\section*{How does the H/D ratio of a surface hop respond?}

\textbf{Question.} H hops between the two atoms of a dimer on Ge(100) at 900 K. Let $L=\ln(k_{\mathrm H}/k_{\mathrm D})$. Predict the sign and size of $\Delta L$ when one of these is changed:
\begin{enumerate}
\item temperature, to 1100 K;
\item a transverse force constant of the transition state (TS), from an assumed 100 N/m to an assumed 140 N/m;
\item barrier curvature, from an assumed $-15$ N/m to an assumed $-30$ N/m;
\item the heavy isotope, from D to T.
\end{enumerate}

\subsection*{The rule}

Premises: transition state theory; one mass-independent potential; harmonic reactant (R) and first-order saddle; no zero-frequency modes. Put $u=\hbar\omega/k_BT$. The barrier mode has frequency $i\omega_b$ and the parabolic tunnelling factor $\kappa=(u_b/2)/\sin(u_b/2)$, with $0<u_b<2\pi$. A prime means real modes only:
\begin{equation}
k=\kappa\,\frac{k_BT}{2\pi\hbar}\,e^{-E/k_BT}\,
\frac{\prod_{\mathrm R}2\sinh(u_i/2)}{\prod'_{\mathrm{TS}}2\sinh(u_i/2)} .
\end{equation}
Here $E$ is the potential difference between saddle and minimum. Expand:
\begin{equation}
\ln\frac{\sinh(u/2)}{u/2}=\frac{u^2}{24}+O(u^4),\qquad
\ln\kappa=\frac{u_b^2}{24}+O(u_b^4).
\end{equation}

\emph{Leading order.} The rate is proportional to $\prod_{\mathrm R}\omega_i/\prod'_{\mathrm{TS}}\omega_i$. Multiply above and below by $\omega_b$. Each full product is $\sqrt{|\det K|/\prod m}$, with $K$ the Cartesian force-constant matrix and one mass factor per coordinate. The masses cancel, and $\omega_b$ remains.

\emph{Order $\hbar^2$.} The trace of the mass-weighted matrix gives
\begin{equation}
\sum_{\mathrm R}\omega_i^2=\sum_j\frac{K^{\mathrm R}_{jj}}{m_j},\qquad
\sum_{\mathrm{TS}}{}^{'}\omega_i^2-\omega_b^2=\sum_j\frac{K^{\mathrm{TS}}_{jj}}{m_j}.
\end{equation}
In the isotope ratio, the terms of unsubstituted atoms cancel:
\begin{equation}
L=\ln\frac{\omega_{b\mathrm H}}{\omega_{b\mathrm D}}
+\frac{\hbar^2}{24k_B^2T^2}\left(\frac1{m_{\mathrm H}}-\frac1{m_{\mathrm D}}\right)(F_{\mathrm R}-F_{\mathrm{TS}})+O(\hbar^4).
\end{equation}
$F$ sums the three diagonal force constants of the substituted atom. $F_{\mathrm{TS}}$ includes the negative curvature.

\subsection*{Model}

Ge atoms are held fixed. Assumed force constants in N/m:
\begin{itemize}
\item R: stretch 240, two bends of 20 each; $F_{\mathrm R}=280$.
\item TS: transverse 100 and 30, hop direction $-15$; $F_{\mathrm{TS}}=115$.
\end{itemize}
Masses of H, D, T: 1.00783, 2.01410, 3.01605 amu. With fixed Ge, $\omega_b\propto m^{-1/2}$, so the first term is $\tfrac12\ln(m_{\mathrm D}/m_{\mathrm H})=0.346$. The second is $Q=0.148$. Hence $L=0.494$ and $k_{\mathrm H}/k_{\mathrm D}=1.64$.

\subsection*{Prediction by reasoning}

\begin{enumerate}
\item Heating leaves the first term alone. $Q>0$ scales as $T^{-2}$: $L$ falls.
\item A stiffer TS raises $F_{\mathrm{TS}}$: $L$ falls linearly.
\item A sharper barrier lowers $F_{\mathrm{TS}}$; the ratio of the $\omega_b$ stays fixed: $L$ rises. Per N/m, the size equals that in change 2.
\item A heavier partner raises both the mass ratio and the inverse-mass difference: both terms grow.
\end{enumerate}

\subsection*{Calculation}

With $T'$ the new temperature and $\delta F_{\mathrm{TS}}$ the change in $F_{\mathrm{TS}}$:
\begin{equation}
\Delta L_1=Q\left[\left(\frac{T}{T'}\right)^2-1\right],\qquad
\Delta L_{2,3}=-Q\,\frac{\delta F_{\mathrm{TS}}}{F_{\mathrm R}-F_{\mathrm{TS}}},
\end{equation}
\begin{equation}
\Delta L_4=\frac12\ln\frac{m_{\mathrm T}}{m_{\mathrm D}}
+Q\,\frac{1/m_{\mathrm D}-1/m_{\mathrm T}}{1/m_{\mathrm H}-1/m_{\mathrm D}} .
\end{equation}

\begin{tabular}{lcc}
Change & $\Delta L$ & Isotope ratio multiplied by\\
\hline
1. Hotter & $-0.0489$ & 0.952\\
2. Stiffer TS & $-0.0358$ & 0.965\\
3. Sharper barrier & $0.0134$ & 1.01\\
4. D to T & $0.251$ & 1.29
\end{tabular}

\medskip
\emph{Truncation check.} For the unchanged model, the unexpanded $\sinh$ and $\sin$ factors give $L=0.475$, against 0.494 from the rule.

The rule lies above the unexpanded result, and the gap widens on cooling; on heating, both fall towards the temperature-independent first term. The curves show $L$ for H and D against temperature, with all force constants held at the values of the unchanged model.

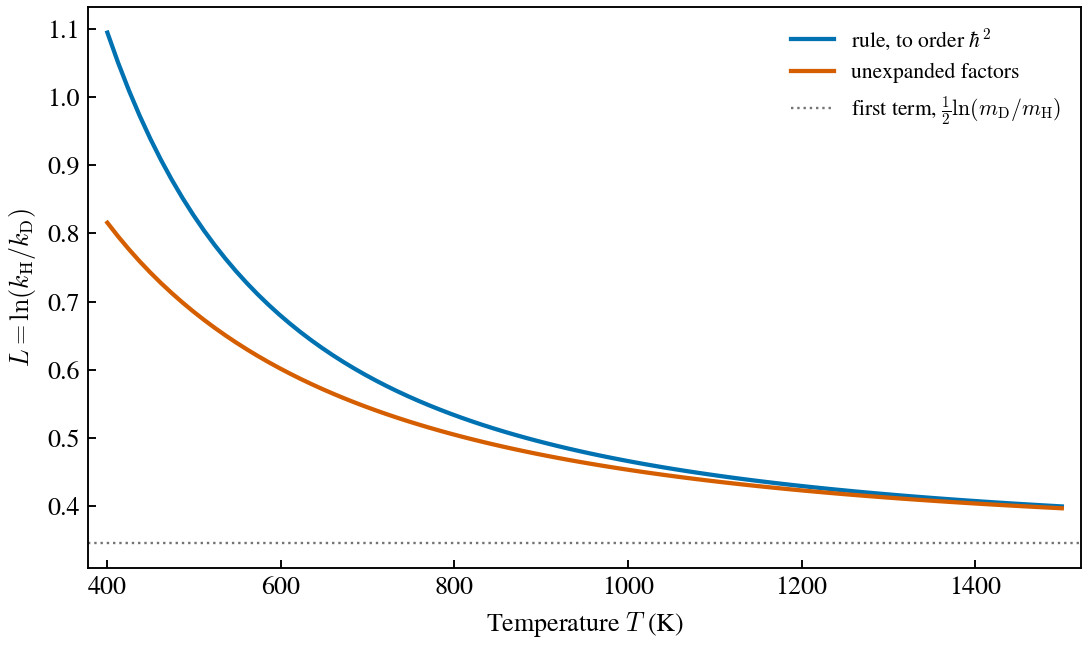

